Time-optimal crossing of a two-level anticrossing

1. Premises and conventions

I consider one electron in a double quantum dot and keep two orthonormal states: |0⟩, with the electron in the left dot, and |1⟩, with the electron in the right dot. I want the shortest time in which a given initial state can be turned into a given final state when the detuning of the dots can be varied and the tunnel coupling is fixed. My premises are the following.

(P1) The state is a normalised vector c₀|0⟩ + c₁|1⟩, written (c₀, c₁), and obeys the Schrödinger equation. The model contains no further orbital, spin or valley states and no environment.

(P2) The tunnel matrix element is constant in time and independent of the detuning. I absorb its phase into |1⟩, so that it is a real number J > 0.

(P3) The detuning ε(t) = E_L − E_R, the difference of the left and right site energies, is a real, piecewise continuous function with finite one-sided limits. It may jump, and I impose no bound on its size. I also admit a finite number of kicks, the limits of short, strong pulses constructed in section 3.

(P4) The target counts as reached when the state equals it up to a global phase.

The mean of the two site energies multiplies the unit matrix and contributes a global phase, so by P4 I drop it. With Γ = ε/(2ħ) and ω = J/ħ the Hamiltonian is

H(t) = ħ[Γ(t) σz + ω σx],   (1)

where σx, σy, σz are the Pauli matrices, with σz|0⟩ = |0⟩ and σz|1⟩ = −|1⟩. Since σx and σz anticommute and each squares to the unit matrix, H² = ħ²(Γ² + ω²). H is traceless, so its eigenvalues are ±ħ√(Γ² + ω²). The two levels anticross at Γ = 0, where their separation is 2ħω, twice the tunnel coupling J.

I write the initial state as ψ_i = (i₀, i₁) and the target as ψ_f = (f₀, f₁). An i that stands as a factor without a subscript is the imaginary unit. The control acts from t = 0 to t = T, and kicks at these two instants belong to it.

2. Equations of motion

With (1), the Schrödinger equation reads

dc₀/dt = −iΓc₀ − iωc₁,
dc₁/dt = −iωc₀ + iΓc₁.   (2)

To remove the global phase I use the Bloch vector r = (x, y, z), whose components are the expectation values of the three Pauli matrices. With a star for complex conjugation,

x + iy = 2c₀*c₁,   z = |c₀|² − |c₁|².   (3)

It is a unit vector, because x² + y² + z² = (|c₀|² + |c₁|²)² = 1. The probability of finding the electron in the right dot is P_R = |c₁|² = (1 − z)/2.

From (2) and the product rule I get

d(c₀*c₁)/dt = (iΓc₀* + iωc₁*)c₁ + c₀*(−iωc₀ + iΓc₁) = 2iΓc₀*c₁ − iωz,

d|c₀|²/dt = 2 Re[c₀*(−iΓc₀ − iωc₁)] = 2ω Im(c₀*c₁) = ωy.

I double the first line and separate its real and imaginary parts. In the second line I use z = 2|c₀|² − 1. This gives

dx/dt = −2Γy,
dy/dt = 2Γx − 2ωz,
dz/dt = 2ωy.   (4)

The control Γ is absent from the last equation. It acts on the populations indirectly, by changing y, and the size of y is limited by the unit length of r.

To turn this limit into a bound on a rate, I introduce polar angles. Up to a global phase any state can be written as

ψ = (cos(θ/2), exp(iφ) sin(θ/2)),   0 ≤ θ ≤ π,   (5)

and (3) then gives r = (sin θ cos φ, sin θ sin φ, cos θ). The azimuth φ is defined modulo 2π away from the poles θ = 0 and θ = π. At a pole I may give it any value.

Away from the poles, the last of equations (4) becomes −sin θ dθ/dt = 2ω sin θ sin φ, and I can divide by sin θ. For the azimuth I use dφ/dt = (x dy/dt − y dx/dt)/(x² + y²), whose numerator is 2Γ(x² + y²) − 2ωxz by (4). The results are

dθ/dt = −2ω sin φ,
dφ/dt = 2Γ − 2ω cot θ cos φ.   (6)

So the polar angle changes at a rate of at most 2ω in magnitude, whatever Γ is, while a large Γ turns the azimuth as fast as I like.

3. Kicks

Take a pulse of duration τ, and let a(t) be the integral of Γ from the start of the pulse to the time t. I call A = a(τ) the area of the pulse. Without tunnelling the propagator would be K(a(t)), where

K(a) = exp(−iaσz) = diag(exp(−ia), exp(ia)).

Let U(t) be the propagator with tunnelling, so that dU/dt = −i(Γσz + ωσx)U. I differentiate the product K†U. The two terms containing Γ cancel because K commutes with σz, and what remains is

d(K†U)/dt = −iω K†σxU.

The right side is ω times a unitary matrix, so its operator norm is ω. At the start of the pulse K†U is the unit matrix. Integrating over the pulse and multiplying by the unitary matrix K(A), which preserves the norm, I find

‖U(τ) − K(A)‖ ≤ ωτ.   (7)

This bound does not depend on the height or the shape of the pulse. If I let τ → 0 at fixed A, the propagator therefore tends to K(A). I call this limit a kick of area A and write it as a term A δ(t − t₀) in Γ, where t₀ is the instant at which it acts.

Applied to the state (5), K(A) multiplies the first component by exp(−iA) and the second by exp(iA). After I remove the global phase exp(−iA), its effect is

θ → θ,   φ → φ + 2·A.   (8)

A kick thus sets the azimuth to any value I choose, takes no time, and leaves the populations unchanged. Areas that differ by a multiple of π have the same effect, since K(π) is minus the unit matrix.

4. A lower bound on the time

Let (θ_i, φ_i) and (θ_f, φ_f) be the angles of the initial state and the target. If θ_f = θ_i, a single kick of area (φ_f − φ_i)/2 reaches the target, and the minimum time is zero. From here on I suppose θ_f ≠ θ_i and write s = +1 if θ_f > θ_i and s = −1 if θ_f < θ_i.

Take any admitted control that reaches the target at time T. Between kicks z(t) is continuous by (4), and across a kick it is unchanged by (8). Hence θ(t) = arccos z(t) is continuous on the whole interval.

Equations (6) hold away from the poles, and the path might pass through a pole, so I first select a stretch of the path that avoids them. Let t_a be the last time at which θ = θ_i, and let t_b be the first time after t_a at which θ = θ_f. Both exist because θ(t) is continuous, starts at θ_i and ends at θ_f. For t_a < t < t_b the angle takes neither of these two values, so by the intermediate value theorem it lies strictly between them. In particular it lies strictly between 0 and π, and (6) applies there between kicks.

I integrate the first of equations (6) from t_a to t_b. Kicks add nothing to the change of θ. Multiplying by s/(2ω), I obtain

|θ_f − θ_i|/(2ω) = −∫ s sin φ dt,

where the integral runs from t_a to t_b. I subtract this from T, and add and subtract the length t_b − t_a of the stretch:

T − |θ_f − θ_i|/(2ω) = [T − (t_b − t_a)] + ∫ (1 + s sin φ) dt.   (9)

The square bracket is not negative, because the stretch lies inside the interval from 0 to T. The integrand is not negative, because |sin φ| ≤ 1. Every admitted control that reaches the target therefore satisfies

T ≥ |θ_f − θ_i|/(2ω).   (10)

5. A control that attains the bound

Equation (9) tells me what to try: the azimuth should sit at φ = −sπ/2, where the integrand vanishes. At this azimuth cos φ = 0, and the second of equations (6) shows that φ stays there if Γ = 0. I check this on the amplitudes, which also covers states that start or end at a pole.

For Γ = 0 the propagator follows from the exponential series and σx² = 1:

V(t) = exp(−iωtσx) = cos(ωt) − i sin(ωt) σx.   (11)

The state with polar angle θ and azimuth −sπ/2 is (cos(θ/2), −is sin(θ/2)). Under V(t) its first component becomes

cos(ωt) cos(θ/2) − s sin(ωt) sin(θ/2) = cos(θ/2 + sωt),

and its second component becomes

−i sin(ωt) cos(θ/2) − is cos(ωt) sin(θ/2) = −is sin(θ/2 + sωt).

Both lines use the addition theorems and s² = 1. The state keeps its form, and its polar angle advances as

θ(t) = θ_i + 2sωt.   (12)

I can now assemble the control in three steps. First, a kick at t = 0 turns the azimuth from φ_i to −sπ/2. Second, I hold Γ = 0 until (12) reaches θ_f, which takes the time |θ_f − θ_i|/(2ω). Third, a kick at the end turns the azimuth from −sπ/2 to φ_f. With the areas read from (8), the control is

Γ(t) = A₁ δ(t) + A₂ δ(t − T),
A₁ = −sπ/4 − φ_i/2,   A₂ = sπ/4 + φ_f/2.   (13)

It reaches the target in the time given by the right side of (10), so this time is the minimum:

T_min = |θ_f − θ_i|/(2ω).

It remains to express T_min through the amplitudes. By (5), |i₀| = cos(θ_i/2) and |i₁| = sin(θ_i/2), and likewise for the target. The addition theorem gives

cos(ωT_min) = cos(θ_f/2) cos(θ_i/2) + sin(θ_f/2) sin(θ_i/2).

Under premises P1 to P4 I have therefore shown that

cos(ωT_min) = |f₀i₀| + |f₁i₁|,   0 ≤ ωT_min ≤ π/2.   (14)

The stated range follows from |θ_f − θ_i| ≤ π. The cosine is monotonic on this range, so (14) fixes T_min uniquely. The case θ_f = θ_i is included, since the right side is then |i₀|² + |i₁|² = 1. The largest value, T_min = π/(2ω), requires one state to be |0⟩ and the other |1⟩, up to phases. The phases of the amplitudes do not enter (14), because the kicks adjust them at no cost in time.

6. Uniqueness of the optimal control

Suppose that some admitted control reaches the target in the time T_min > 0. Then the left side of (9) is zero, and both non-negative terms on the right must vanish separately.

The vanishing of the square bracket means t_a = 0 and t_b = T. The path therefore avoids the poles for 0 < t < T. The vanishing of the integral means sin φ = −s throughout this open interval, apart from the instants of kicks, because the integrand is continuous between kicks. So φ equals −sπ/2 modulo 2π on every piece between kicks.

On each such piece dφ/dt = 0 and cos φ = 0, and the second of equations (6) forces Γ = 0. A kick in the interior has to leave φ unchanged modulo 2π, so its area is a multiple of π and it changes no more than the global sign. The kicks at the two ends must connect φ_i and φ_f to −sπ/2, which fixes their areas modulo π.

Hence the sequence kick, Γ = 0, kick of (13) is the unique optimal control, up to kicks that change the global phase alone. If an end state lies at a pole, the kick at that end is of this kind and can be omitted.

7. From the ground state at −Γ₀ to the ground state at +Γ₀

I now let the system rest at Γ = −Γ₀ for t < 0 and at Γ = +Γ₀ for t > T, with Γ₀ > 0. The initial state and the target are the ground states of these two Hamiltonians. Once reached, the target is stationary.

The mean energy in a state with Bloch vector r is ħ(ωx + Γz), the scalar product of r with ħ(ω, 0, Γ). It is lowest when the two vectors are antiparallel, so the ground state has

r = −(ω, 0, Γ)/√(ω² + Γ²).   (15)

I define Ω₀ = √(ω² + Γ₀²) and an angle β between 0 and π/2 by

tan β = Γ₀/ω,   cos β = ω/Ω₀,   sin β = Γ₀/Ω₀.

Then (15) gives r_i = (−cos β, 0, sin β) and r_f = (−cos β, 0, −sin β). Both vectors have y = 0 and x < 0, and their angles are

θ_i = π/2 − β,   θ_f = π/2 + β,   φ_i = φ_f = π.   (16)

The right-dot probability has to rise from (1 − sin β)/2 to (1 + sin β)/2. Since θ_f = π − θ_i, the two states are

ψ_i = (cos(θ_i/2), −sin(θ_i/2)),
ψ_f = (sin(θ_i/2), −cos(θ_i/2)).

The right side of (14) is then 2 sin(θ_i/2) cos(θ_i/2) = sin θ_i = cos β. It follows that ωT_min = β, that is,

tan(ωT_min) = Γ₀/ω,   T_min = (1/ω) arctan(Γ₀/ω).   (17)

This time increases with Γ₀. As Γ₀ → ∞ at fixed ω, the angle β tends to π/2, the two ground states tend to the localised states |0⟩ and |1⟩ up to phases, and

T_min → π/(2ω).

For the kicks I put s = +1 and φ_i = φ_f = π into (13). This gives A₁ = −3π/4 and A₂ = 3π/4, which modulo π are

A₁ = +π/4,   A₂ = −π/4.

With this choice the first kick points towards the final detuning and the second towards the initial one.

I verify the whole sequence by multiplying the matrices. Direct multiplication gives K(−π/4) σx K(π/4) = −σy, so with (11)

K(−π/4) V(T_min) K(π/4) = cos β + i sin β σy.   (18)

This is the real matrix with rows (cos β, sin β) and (−sin β, cos β). It sends ψ_i to (cos(θ_i/2 + β), −sin(θ_i/2 + β)). By (16), θ_i/2 + β = θ_f/2, so the result is ψ_f.

8. What the kicks accomplish

By (15), every instantaneous ground state has y = 0, and by (4) the populations do not change while y = 0. A state that stayed in the instantaneous ground state at all times would therefore transfer no charge. Any control that completes the crossing in a finite time has to take the state out of the ground state on the way.

For the optimal control I can say how far. The projector on a state is (1 + r·σ)/2, and the trace of the product of two such projectors gives the squared overlap (1 + r·r′)/2. During the hold the state has x = 0, while the ground state at Γ = 0 has r′ = (−1, 0, 0). The two instantaneous levels are thus each occupied with probability 1/2 throughout the hold.

To isolate the time gained by the kicks, I omit them and simply switch to Γ = 0 for a time t. The states of section 7 satisfy ⟨ψ_f|ψ_i⟩ = cos β and σxψ_i = −ψ_f. With (11), the amplitude for arriving in the target is cos β cos(ωt) + i sin(ωt), and its squared modulus is

P(t) = 1 − sin²β cos²(ωt).   (19)

This first equals 1 at t = π/(2ω), whatever the value of Γ₀. At the earlier time T_min it is 1 − sin²β cos²β. The kicks therefore save the time

π/(2ω) − T_min = (1/ω) arctan(ω/Γ₀).

Since arctan u < u for u > 0, the saving is less than 1/Γ₀, and it vanishes as Γ₀ → ∞ at fixed ω.

9. Pulses of finite height

A control without kicks cannot attain (17). Its azimuth is continuous at t = 0 and starts from π, whereas section 6 requires φ = −π/2 modulo 2π immediately after t = 0. I now show that such controls nevertheless reach the target in times arbitrarily close to T_min.

I use three consecutive intervals: Γ = +G for a time τ, then Γ = 0 for a time t_h, then Γ = −G for a time τ. I require GΓ₀ > ω² and write Ω_G = √(G² + ω²). The first pulse is to end when the azimuth reaches −π/2, that is, when x = 0 and y < 0.

During the first pulse I differentiate the second of equations (4) and insert the other two. This gives d²y/dt² = −4Ω_G² y. The initial vector r_i supplies y(0) = 0 and the initial slope dy/dt = −2ω(G + Γ₀)/Ω₀. I solve for y and then integrate the equations for x and z, using the fact that sin²(Ω_G t)/Ω_G is the integral of sin(2Ω_G t) from zero:

y(t) = −[ω(G + Γ₀)/(Ω_G Ω₀)] sin(2Ω_G t),
x(t) = −(ω/Ω₀) [1 − 2(G + Γ₀)G sin²(Ω_G t)/Ω_G²],
z(t) = Γ₀/Ω₀ − 2ω²(G + Γ₀) sin²(Ω_G t)/(Ω_G² Ω₀).   (20)

The first zero of x lies at

τ = (1/Ω_G) arcsin √[Ω_G²/(2(G + Γ₀)G)].   (21)

The condition GΓ₀ > ω² makes the fraction under the root smaller than 1/2. So this zero exists, Ω_G τ < π/4, and y(τ) is negative as required. Inserting (21) into z(t), I find z(τ) = sin β₁, where the angle β₁ is defined by

sin β₁ = sin β − (ω/G) cos β.   (22)

The same condition makes the right side positive, so I can take 0 < β₁ < β.

After the first pulse the Bloch vector is (0, −cos β₁, sin β₁), with polar angle π/2 − β₁. By (12), a hold of duration t_h = β₁/ω carries it to the polar angle π/2 + β₁, that is, to (0, −cos β₁, −sin β₁).

For the last pulse I use a symmetry of (4). Let x(t), y(t), z(t) be the solution (20), and form the vector (x(τ − t), y(τ − t), −z(τ − t)). Reversing the time changes the sign of each derivative, and substitution shows that the new vector solves (4) with Γ = −G. It starts at (0, −cos β₁, −sin β₁), where the hold ended, and after the time τ it arrives at (−cos β, 0, −sin β) = r_f. The three intervals thus reach the target with probability 1, in the total time

T_G = 2τ + β₁/ω.   (23)

Now I let G → ∞ at fixed ω and Γ₀. The fraction in (21) tends to 1/2 and Ω_G/G tends to 1, so Gτ → π/4. The pulse areas tend to those of the two kicks. By (22), β₁ → β and G(sin β − sin β₁) = ω cos β. The difference quotient (sin β − sin β₁)/(β − β₁) tends to cos β, so G(β − β₁) → ω. Subtracting T_min = β/ω from (23) and multiplying by G, I obtain

G(T_G − T_min) → π/2 − 1.   (24)

Hence T_G tends to T_min from above. The time (17) is the minimum over controls with kicks, and it is the greatest lower bound over controls without them.

10. Numerical illustration: a model silicon double dot

I treat a model of a silicon double dot that obeys P1 to P4, with an assumed tunnel coupling J = 0.01 meV. The detuning is to go from −ε₀ to +ε₀, with an assumed ε₀ = 0.04 meV. For the finite pulses I assume a height ε_p = 2ħG = 0.4 meV. All numbers below are results of this model.

With Γ₀ = ε₀/(2ħ) and ω = J/ħ, equation (17) reads

T_min = (ħ/J) arctan[(ε₀/2)/J].   (25)

The parameters give ω = 1.52 × 10¹⁰ s⁻¹ and Γ₀/ω = 2. The level separation is 0.0200 meV at the anticrossing and √(ε₀² + 4J²) = 0.0447 meV at the two end points. The angle β is 1.11 rad, and the transfer raises the right-dot probability from 0.0528 to 0.947.

The minimum time from (25) is

T_min = 72.9 ps.

It is attained by a positive kick of the detuning, a hold at ε = 0, and a negative kick. The time integral of ε over each kick has the magnitude 2ħ(π/4) = πħ/2 = 1.03 meV·ps.

Without kicks, a hold of the same length reaches the final ground state with probability 0.840, by (19). Completing the transfer in that way takes π/(2ω) = 103.4 ps, which is also the limit of (25) for large ε₀. The kicks save 30.5 ps.

For the finite pulses G/ω = 20, so the condition GΓ₀ > ω² is met. Equations (21) and (22) give τ = 2.44 ps and β₁ = 1.06 rad. The right-dot probability is (1 − sin β₁)/2 after the first pulse and (1 + sin β₁)/2 after the hold. The sequence is:

First pulse: ε = +0.4 meV for 2.44 ps; P_R goes from 0.0528 to 0.0640.
Hold: ε = 0 for 69.7 ps; P_R goes from 0.0640 to 0.936.
Last pulse: ε = −0.4 meV for 2.44 ps; P_R goes from 0.936 to 0.947.

I then set the detuning to +ε₀, and the electron is in the ground state there with probability 1. By (23) the sequence lasts T_G = 74.6 ps. This exceeds the minimum for the given tunnel coupling by 1.73 ps, or 2.4 percent.

How much time do the kicks save at other values of ε₀, and how much of that saving survives with finite pulses? I plot T_min from (25) and T_G from (23) against ε₀, at fixed J = 0.01 meV and ε_p = 0.4 meV, together with the time π/(2ω) = 103.4 ps that a hold at ε = 0 needs on its own. The saving is largest at small ε₀ and shrinks as T_min rises towards π/(2ω), while T_G stays just above T_min over the whole range shown.

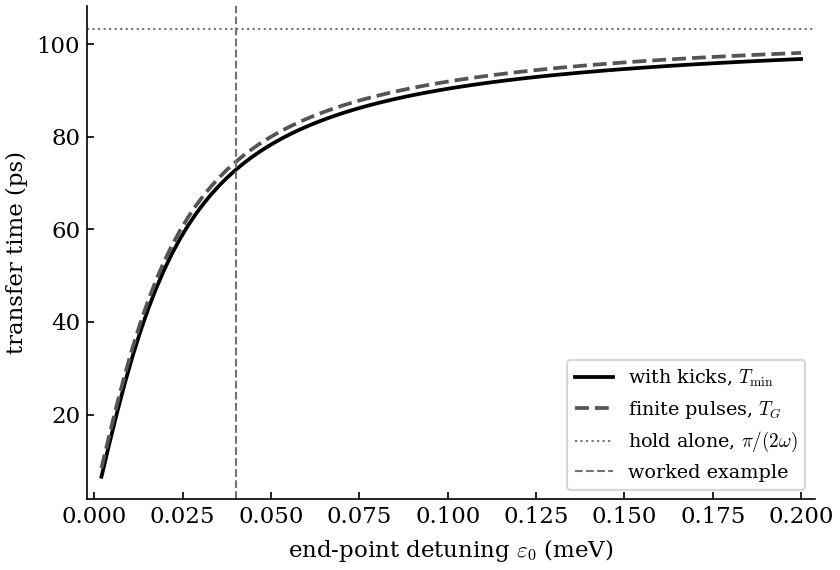

